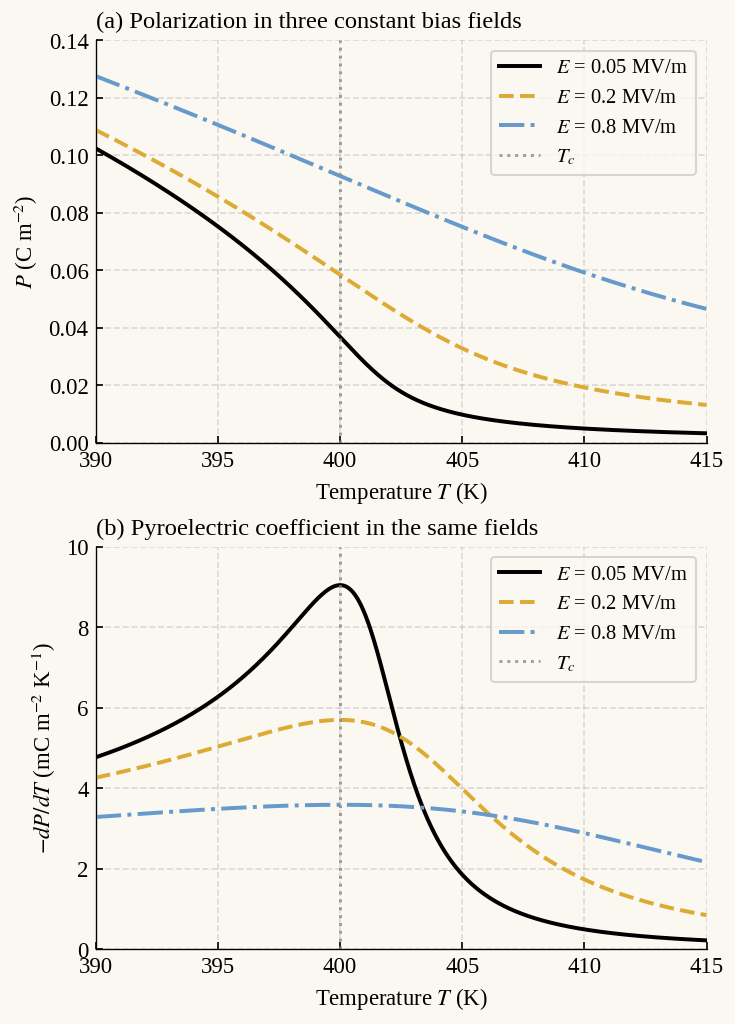

**Figure 1.** (a) Polarization $P$ and (b) pyroelectric coefficient $-dP/dT$ of a single-domain ferroelectric in three constant bias fields $E$. The curves solve the Landau equation of state $E=\alpha(T-T_c)P+bP^3$ with round model parameters, not fitted to a particular material: $\alpha=10^6$ V m C⁻¹ K⁻¹, $b=10^9$ V m⁵ C⁻³ and $T_c=400$ K (dotted line).

The bias that gives the largest pyroelectric coefficient depends on the operating temperature. Along the upper edge of the set of curves in Fig. 1b, the leading curve changes from black to yellow to blue on heating, and the two crossings mark where a stronger bias becomes preferable. At $T_c$ the equation of state gives $P=(E/b)^{1/3}$ and $-dP/dT=\alpha/(3bP)$, so each fourfold increase in field lowers the peak by a factor $4^{1/3}\approx1.6$. Well above $T_c$ the cubic term is negligible and $P\approx E/[\alpha(T-T_c)]$. The coefficient is then proportional to $E$: the field must supply the polarization that heating removes.

For a detector whose temperature drifts, the average over the working range matters more than the peak. This average is the fall in $P$ in Fig. 1a divided by the temperature interval. Between 400 and 410 K, the black curve falls by about 0.032 C m⁻², the blue by 0.034 and the yellow by 0.039. The intermediate field therefore has the best average, 3.9 mC m⁻² K⁻¹, while the field with the tallest peak comes last because its response collapses within a few kelvin. Moving the 10 K window changes the choice: the weakest field wins from 390 to 400 K, and the strongest from 405 to 415 K.